Quadratic Stark shift of a one-electron atom by so(4,2) perturbation theory

Result

An electron bound to a nucleus of charge Z in a uniform electric field of strength F has, in the state with parabolic quantum numbers n₁, n₂, m, the energy E = E₀ + E₁ + E₂ + O(F³). In atomic units

E₀ = −Z²/(2n²),  E₁ = 3n(n₁ − n₂)F/(2Z),

E₂ = −[n⁴/(16Z⁴)] [17n² − 3(n₁ − n₂)² − 9m² + 19] F².  (1)

Here n₁ and n₂ are non-negative integers, the integer m is the angular momentum along the field, and n = n₁ + n₂ + |m| + 1. The polarisability α of a state is defined by E₂ = −αF²/2. For the 1s state it is 9/(2Z⁴) in the atomic unit 4πε₀a₀³, which corresponds to a polarisability volume of 9a₀³/(2Z⁴).

The proof turns the Schrödinger equation into an eigenvalue problem with a discrete, equally spaced unperturbed spectrum. In that problem r and z are linear in the generators of the Lie algebra so(4,2). The perturbation connects each basis state with at most eight others, so the perturbation sums are finite.

Premises and conventions

(a) The electron is non-relativistic and its spin is left out. The nucleus is a point charge fixed at the origin.

(b) The field is static and uniform and points along +z. The electron has charge −e, so its potential energy in the field is +eFz.

(c) Atomic units are used: ħ = mₑ = e = 4πε₀ = 1. The unit of length is the Bohr radius a₀, the unit of energy is the hartree Eₕ, and the unit of field is Eₕ/(ea₀). The Hamiltonian is

H = H₀ + Fz,  H₀ = −∇²/2 − Z/r.  (2)

(d) Energy and wave function are formal power series in F, in the sense of Rayleigh–Schrödinger perturbation theory, that start from a bound state of H₀. Equation (1) is a statement about the coefficients of this series. Convergence is neither assumed nor asserted.

Step 1. The scaled equation

The parabolic coordinates are ξ = r + z, η = r − z and the azimuth φ. In them

r = (ξ + η)/2,  z = (ξ − η)/2,  rz = (ξ² − η²)/4,

∇² = [4/(ξ + η)] [∂/∂ξ (ξ ∂/∂ξ) + ∂/∂η (η ∂/∂η)] + [1/(ξη)] ∂²/∂φ².

H commutes with rotations about the z axis, so we take ψ = u exp(imφ) with u independent of φ, and write μ = |m|. Multiply (H − E)ψ = 0 from the left by r. Since (ξ + η)/(ξη) = 1/ξ + 1/η, the kinetic term splits into two equal operators, one for each coordinate:

[K(ξ) + K(η) − E(ξ + η)/2 + F(ξ² − η²)/4 − Z] u = 0,  (3)

K(ξ) = −∂/∂ξ (ξ ∂/∂ξ) + μ²/(4ξ).

Put E = −κ²/2 with κ > 0. Because E₀ is negative, κ is itself a power series in F. Introduce the scaled coordinates x = κξ and y = κη. Then K(ξ) = κK(x), and the energy term becomes κ(x + y)/4. Define

A₀ = K(x) + x/4,  B₀ = K(y) + y/4.  (4)

Division of (3) by κ gives

[A₀ + B₀ + λ(x² − y²)] u = νu,  (5)

where ν = Z/κ and λ = F/(4κ³). Equivalently,

E = −Z²/(2ν²),  λ = εν³,  with ε = F/(4Z³).  (6)

The operator in (5) contains the energy and the field through the single parameter λ. The problem therefore has two parts: to find the eigenvalue ν as a series in λ, and then to solve (6) for E as a series in F.

For (5) we use the scalar product with measure dx dy on the quadrant x, y > 0. The volume element is d³r = (r/2) dξ dη dφ, so this measure is proportional to d³r/r. The weight 1/r compensates the multiplication by r that led to (3).

Step 2. The ladder operators

Consider the functions x^(μ/2) exp(−x/2) times a polynomial in x, with the scalar product ∫ dx from 0 to ∞. The operators x, K = K(x) and

D = x ∂/∂x + 1/2

map this space into itself. For K this follows from K x^(μ/2+p) = −p(p + μ) x^(μ/2+p−1), whose right side vanishes at p = 0. In an integration by parts the boundary terms vanish, so x and K are symmetric and D is antisymmetric. Direct differentiation gives

[D, x] = x,  [D, K] = −K,  [K, x] = −2D.

Define

A₊ = K − x/4 + D,  A₋ = K − x/4 − D.

These two operators are adjoints of each other. The three commutators above give [A₀, K − x/4] = D, [A₀, D] = K − x/4 and [K − x/4, D] = A₀. Hence

[A₀, A₊] = A₊,  [A₀, A₋] = −A₋,  [A₊, A₋] = −2A₀,  (7)

which are the commutation relations of so(2,1). The definitions also give

x = 2A₀ − A₊ − A₋.  (8)

The normalised function f₀ proportional to x^(μ/2) exp(−x/2) satisfies A₀f₀ = [(μ + 1)/2] f₀ and A₋f₀ = 0, as substitution shows. By (7), each application of A₊ raises the eigenvalue of A₀ by one. Define normalised functions fⱼ by A₊fⱼ = cⱼfⱼ₊₁ with cⱼ > 0. They obey

A₀fⱼ = q fⱼ,  q = j + (μ + 1)/2,  j = 0, 1, 2, …  (9)

On fⱼ the operator A₊ acts as q − x/2 + D, which raises the degree of the polynomial factor by one. Thus fⱼ contains a polynomial of degree j. The fⱼ are orthogonal, since they belong to different eigenvalues of A₀. Their polynomials are therefore the associated Laguerre polynomials:

fⱼ(x) = √[j!/(j + μ)!] x^(μ/2) exp(−x/2) Lⱼ^(μ)(x).

By the completeness of the Laguerre functions, the fⱼ form an orthonormal basis of the square-integrable functions on x > 0. No continuum has to be added to them.

Taking the adjoint of the raising relation gives A₋fⱼ = cⱼ₋₁fⱼ₋₁, with c₋₁ = 0. The expectation value of A₋A₊ = A₊A₋ + 2A₀ in fⱼ then gives cⱼ² = cⱼ₋₁² + 2j + μ + 1. Summing this recursion from 0 to j yields

cⱼ² = (j + 1)(j + μ + 1) = g(q + 1/2),  where g(s) = s² − μ²/4.  (10)

The same construction in y gives operators B₀, B₊, B₋, which commute with A₀, A₊, A₋. At λ = 0 the solutions of (5) are the products of fⱼ(x) with j = n₁ and fⱼ(y) with j = n₂. Multiplied by exp(imφ), they form the scaled parabolic basis |n₁, n₂, m⟩. With

q₁ = n₁ + (μ + 1)/2,  q₂ = n₂ + (μ + 1)/2,

their eigenvalue is ν = q₁ + q₂ = n. Equation (6) then gives E₀ = −Z²/(2n²).

Step 3. The two ladders as part of so(4,2)

Introduce four independent boson modes with annihilation operators a₁, a₂, b₁, b₂. For m ≥ 0, assign to |n₁, n₂, m⟩ the occupation numbers n₁ + μ, n₂, n₁, n₂ + μ, in that order of the modes. For m < 0, assign n₁, n₂ + μ, n₁ + μ, n₂. This is a one-to-one map onto the occupation states with equally many a quanta and b quanta. Comparison of matrix elements with (9) and (10) shows that

A₊ = a₁†b₁†,  A₋ = a₁b₁,  A₀ = (a₁†a₁ + b₁b₁†)/2,

and that the B operators have the same form with index 2.

Collect the operators in the column χ = (a₁, a₂, b₁†, b₂†). Its components obey [χᵢ, χⱼ†] = Gᵢⱼ with G = diag(1, 1, −1, −1). For Hermitian 4 × 4 matrices h and h′ it follows that

[χ†hχ, χ†h′χ] = χ†(hGh′ − h′Gh)χ.

The bilinears χ†hχ thus commute in the same way as the matrices Gh. The matrices iGh with zero trace form su(2,2), a Lie algebra of dimension 15 that is isomorphic to so(4,2). All these bilinears commute with χ†Gχ, so they preserve the equality of the numbers of a and b quanta and act on the span of the parabolic basis.

The operators A₀, A₊ + A₋, i(A₊ − A₋) and their B counterparts have traceless Gh, so they are six of the 15 generators. By (8),

κr = (x + y)/2 = A₀ + B₀ − (A₊ + A₋ + B₊ + B₋)/2,

κz = (x − y)/2 = A₀ − B₀ − (A₊ + A₋ − B₊ − B₋)/2.

The scaled r and z are therefore linear in the generators. The perturbation x² − y² = 4(κr)(κz) is quadratic in them and is built from the subalgebra so(2,1) ⊕ so(2,1) of Step 2.

Step 4. Perturbation of one ladder

The operator in (5) is the sum of A₀ + λx², which acts on x, and B₀ − λy², which acts on y. A product of their eigenfunctions solves (5), and their eigenvalues add. At fixed m the spectra of A₀ and B₀ are each non-degenerate. Non-degenerate perturbation theory therefore applies to each operator separately, although the level n of their sum is degenerate for n > 1.

Write the eigenvalue of A₀ + λx² that starts from q as

β = q + β₁(q)λ + β₂(q)λ² + O(λ³).

By (9), the unperturbed eigenvalues of fⱼ and fⱼ′ differ by j − j′. The Rayleigh–Schrödinger formulas are then

β₁ = ⟨j|x²|j⟩,  β₂ = Σ |⟨j′|x²|j⟩|²/(j − j′),  (11)

with the sum over j′ ≠ j. Equation (8) gives

x fⱼ = 2q fⱼ − cⱼfⱼ₊₁ − cⱼ₋₁fⱼ₋₁.

Apply x a second time, noting that fⱼ₊₁ and fⱼ₋₁ have the A₀ eigenvalues q + 1 and q − 1. The result has five terms, with coefficients

⟨j|x²|j⟩ = 4q² + cⱼ² + cⱼ₋₁²,

⟨j + 1|x²|j⟩ = −4(q + 1/2)cⱼ,

⟨j − 1|x²|j⟩ = −4(q − 1/2)cⱼ₋₁,

⟨j + 2|x²|j⟩ = cⱼcⱼ₊₁,

⟨j − 2|x²|j⟩ = cⱼ₋₁cⱼ₋₂.

With (10), the diagonal element is

β₁(q) = 4q² + g(q + 1/2) + g(q − 1/2) = 6q² + (1 − μ²)/2.  (12)

The sum in (11) has four terms. Group them as β₂ = S₁ + S₂, where S₁ contains j′ = j ± 1 and S₂ contains j′ = j ± 2:

S₁ = −16 [(q + 1/2)² g(q + 1/2) − (q − 1/2)² g(q − 1/2)],

S₂ = −(1/2) [g(q + 1/2) g(q + 3/2) − g(q − 1/2) g(q − 3/2)].

These expressions also hold at the bottom of the ladder. The factor g(q − 1/2) = j(j + μ) vanishes at j = 0, and g(q − 3/2) = (j − 1)(j − 1 + μ) vanishes at j = 1. The terms that would refer to a negative j′ therefore drop out.

To evaluate S₁, use s²g(s) = s⁴ − μ²s²/4. Between s = q − 1/2 and s = q + 1/2, the power s⁴ increases by 4q³ + q and s² increases by 2q. Hence

S₁ = −64q³ − 16q + 8μ²q.

To evaluate S₂, use

g(t − 1/2) g(t + 1/2) = t⁴ − (1 + μ²)t²/2 + (1 − μ²)²/16.

Between t = q − 1 and t = q + 1, the power t⁴ increases by 8q³ + 8q and t² increases by 4q. Hence

S₂ = −4q³ − 3q + μ²q.

The sum of the two parts is

β₂(q) = −q(68q² − 9μ² + 19).  (13)

Step 5. Adding the two ladders

The y problem follows from the x problem by λ → −λ. This reverses the sign of the first-order term and leaves the second-order term unchanged. Thus

ν = n + ν₁λ + ν₂λ² + O(λ³),  (14)

with ν₁ = β₁(q₁) − β₁(q₂) and ν₂ = β₂(q₁) + β₂(q₂).

Let d = n₁ − n₂ = q₁ − q₂. Then q₁ = (n + d)/2 and q₂ = (n − d)/2, so that

q₁² − q₂² = nd,  q₁³ + q₂³ = n(n² + 3d²)/4.

Inserting (12) and (13), with μ² = m², gives

ν₁ = 6nd,  ν₂ = −n(17n² + 51d² − 9m² + 19).  (15)

Step 6. Return to the energy

By (6), the coupling λ = εν³ depends on the eigenvalue. To first order, (14) gives ν = n + ν₁n³ε. Therefore

λ = n³ε + 3ν₁n⁵ε² + O(ε³).

Put this back into (14) and write δ = ν − n:

δ = ν₁n³ε + (3ν₁²n⁵ + ν₂n⁶)ε² + O(ε³).

The expansion of the energy in δ is

E = −Z²/[2(n + δ)²] = −Z²/(2n²) + Z²δ/n³ − 3Z²δ²/(2n⁴) + O(δ³).

The term of first order in ε is

E₁ = Z²ν₁ε = 3ndF/(2Z).

At second order, the term in δ contributes Z²(3n²ν₁² + n³ν₂)ε² and the term in δ² contributes −(3/2)Z²n²ν₁²ε². Together they give

E₂ = Z² [n³ν₂ + (3/2)n²ν₁²] ε².  (16)

From (15), (3/2)n²ν₁² = 54n⁴d², and from (6), Z²ε² = F²/(16Z⁴). Hence

E₂ = −[n⁴/(16Z⁴)] [17n² + 51d² − 54d² − 9m² + 19] F²,

which is (1). The polarisability is

α = [n⁴/(8Z⁴)] [17n² − 3d² − 9m² + 19].  (17)

Setting n = 1 and d = m = 0 gives α = 9/(2Z⁴) for the 1s state. Since |d| + |m| ≤ n − 1, we have 3d² + 9m² ≤ 9(n − 1)². The bracket in (17) is thus at least 8n² + 18n + 10, and the quadratic shift is negative for every parabolic state. It is also unchanged by m → −m and by the exchange of n₁ and n₂.

Step 7. An independent check in coordinate space

The states with n₁ = n₂ = 0 have μ = n − 1 and E₁ = 0. With θ the polar angle, their unperturbed wave function is

ψ₀ ∝ (r sin θ)^(n−1) exp(−Zr/n) exp(imφ).

Write the perturbed function as ψ₀(1 + Fw + …), with w independent of φ. The first-order equation (H₀ − E₀)(wψ₀) = −zψ₀ becomes

Mw = −z,  where Mw = −∇²w/2 − (∇ ln|ψ₀|)·∇w.

Differentiation gives Mz = Zz/(nr) and M(zr) = 2Zz/n − (n + 1)z/r. The terms in z/r cancel in the combination

w = −[n/(2Z)] z [r + n(n + 1)/Z],

which solves the equation. The second-order energy is F²⟨zw⟩, with the average taken in ψ₀.

The radial weight r^(2n) exp(−2Zr/n) gives ⟨r^p⟩ = [n/(2Z)]^p (2n + p)!/(2n)!. The angular weight (sin θ)^(2n−1) gives ⟨cos²θ⟩ = 1/(2n + 1). Therefore

E₂ = −[n/(2Z)]⁴ (2n + 2) [(2n + 3) + 2(n + 1)] F² = −n⁴(n + 1)(4n + 5)F²/(8Z⁴).

For d = 0 and m² = (n − 1)², the bracket in (1) equals 2(n + 1)(4n + 5), so the two methods agree.

Numerical illustration: the n = 2 states of hydrogen

Take Z = 1 and n = 2 under premises (a) to (d). The four states (n₁, n₂, m) are (1, 0, 0), (0, 1, 0) and (0, 0, ±1).

For (1, 0, 0) the ladder labels are q₁ = 3/2 and q₂ = 1/2. Equation (13) gives β₂(q₁) = −258 and β₂(q₂) = −18, so ν₂ = −276, while ν₁ = 12. Equation (16) then gives E₂/F² = −84, and the linear shift is E₁ = 3F. The state (0, 1, 0) has the opposite linear shift and the same quadratic shift.

For (0, 0, ±1) the labels are q₁ = q₂ = 1. Each ladder contributes β₂ = −78, so ν₂ = −156, while ν₁ = 0. Equation (16) gives E₂/F² = −78.

Let the field be 5 × 10⁷ V/m. The atomic unit of field is 5.142 × 10¹¹ V/m, so F = 9.723 × 10⁻⁵ in atomic units. With Eₕ = 27.211 eV, the shifts from the level E₀ = −3.401 eV are as follows.

State | α (atomic units) | E₁ (meV) | E₂ (meV)
(1, 0, 0) | 168 | 7.938 | −0.02161
(0, 0, ±1) | 156 | 0 | −0.02007
(0, 1, 0) | 168 | −7.938 | −0.02161

These values can be checked without expanding in λ. Replace x and y in (5) by their matrices (8) in the lowest 12 functions of each ladder, diagonalise, and solve λ = εν³ by iteration. The mean shift of the two m = 0 states, in which the odd orders cancel, comes out as −0.02161 meV. The shift of the m = ±1 states comes out as −0.02007 meV. Both agree with E₂ in the table within one part in 10⁴.

Through second order the n = 2 level thus splits into three components, of which the central one is doubly degenerate. The two outer components are separated by 6F in atomic units, or 15.88 meV, a distance to which E₂ does not contribute. The quadratic term makes the pattern asymmetric: the midpoint of the outer components lies below the central component by 6F², or 0.00154 meV.

All three components bend downwards as the field grows, because E₂ is negative for every state. The plot shows the shifts E₁ + E₂ for Z = 1 and n = 2 against the field strength, without the terms of order F³ and higher, together with the straight lines E₁ of the two outer states. The outer components fall below these lines by the same amount, 84F² in atomic units, while the central one falls below the unshifted level by the slightly smaller amount 78F².

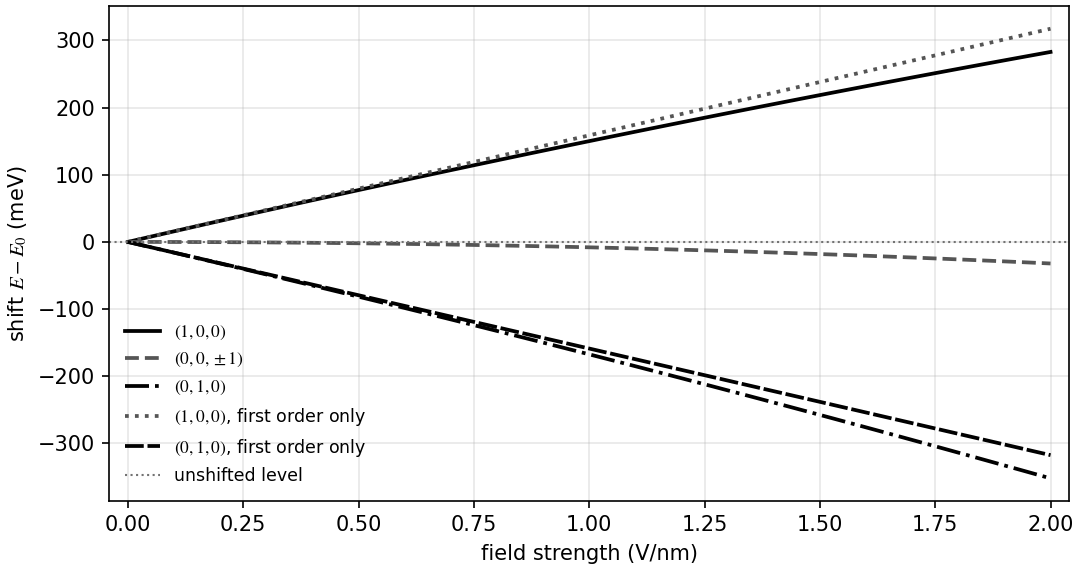

